# Helium's resonance dip in two cross sections, compared with pure s-wave scattering

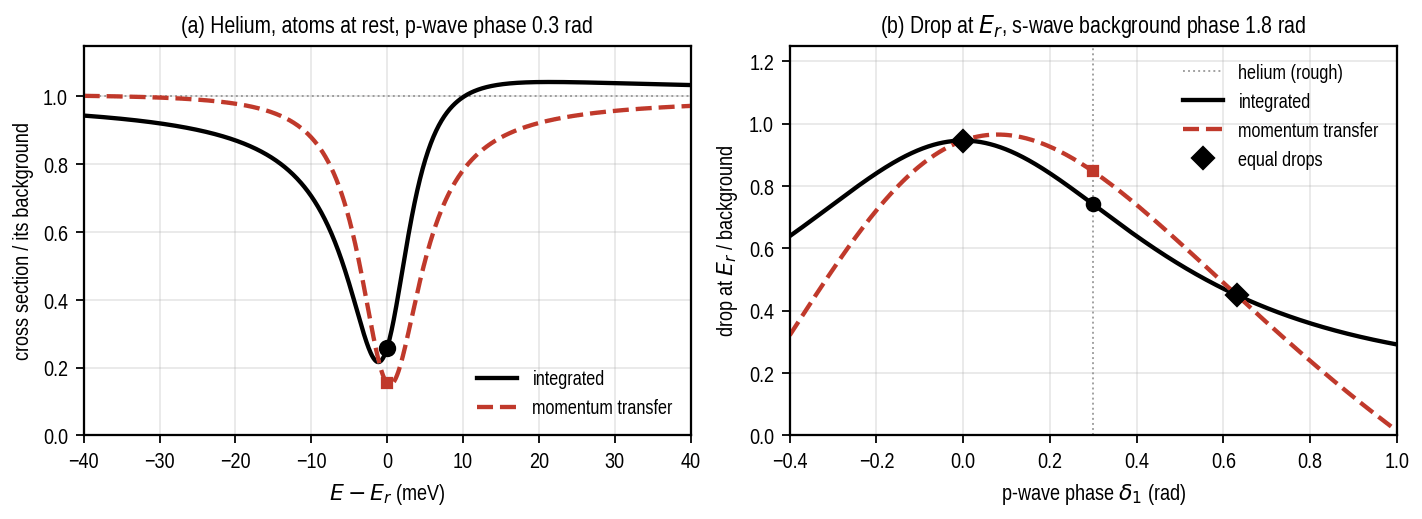

In pure s-wave scattering, an elastic resonance gives the integrated and momentum-transfer cross sections the same Fano profile. That limit is the left diamond in panel (b). The model here adds a constant, non-resonant p-wave phase $\delta_1$ to an s-wave resonance 10 meV wide with background phase $\delta_{bg}=1.8$ rad. These are rough values for electrons on helium, with higher waves left out.

**Integrated cross section: the profile carries over.** Summed over all angles, the s and p waves do not interfere, so the p wave only adds a pedestal. At the resonance energy $E_r$, the s-wave term changes from $\sin^2\delta_{bg}$ to $\cos^2\delta_{bg}$, whatever $\delta_1$ is. The black curve in (b) therefore falls only because the background it is divided by grows. Its heights at the left diamond and at the black circle, about 0.95 and 0.74, give a background ratio of $0.95/0.74\approx1.28$. The phases give the same: $1+3\sin^2 0.3/\sin^2 1.8\approx1.28$.

**Momentum transfer: the profile itself changes.** The weight $1-\cos\theta$, with $\theta$ the scattering angle, keeps the s–p interference. This replaces $\delta_{bg}$ by $\delta_{bg}-\delta_1$ in the resonant term and adds a pedestal proportional to $2\sin^2\delta_1$. A small positive $\delta_1$ moves the effective phase towards $\pi/2$, where the dip is a symmetric window. That gain is linear in $\delta_1$, while the pedestal grows quadratically. So the red curve first rises above its pure s-wave value: a wave that does not resonate deepens the relative drop.

**Which to use**

- **For the larger relative drop at $E_r$,** choose momentum transfer between the two diamonds and the integrated cross section elsewhere in the plotted range. Helium's rough phase lies about midway between the diamonds, and the markers in (a) show the same order.
- **For the s-wave background phase,** choose the integrated cross section. A constant pedestal lifts its minimum without moving it, so the offset from $E_r$ still belongs to the s wave alone.
- **For the sign of $\delta_1$,** choose momentum transfer. Compare $-0.2$ and $+0.2$ rad in (b): the black curve has the same height at both, the red one does not.

At the right edge of (b) the red drop almost vanishes, yet the resonance is still there. Near $\delta_1=1.8-\pi/4\approx1.01$ rad, the resonant term has equal values at $E_r$ and far away, with a dip on one side of $E_r$ and a peak on the other. A drop measured at one energy would miss it; a scan would not.

All this holds for atoms at rest. In a gas at 300 K, thermal motion spreads the collision energy by about 28 meV (full width at half maximum), nearly three times the resonance width, and the profiles must be averaged over that spread before the two drops are compared.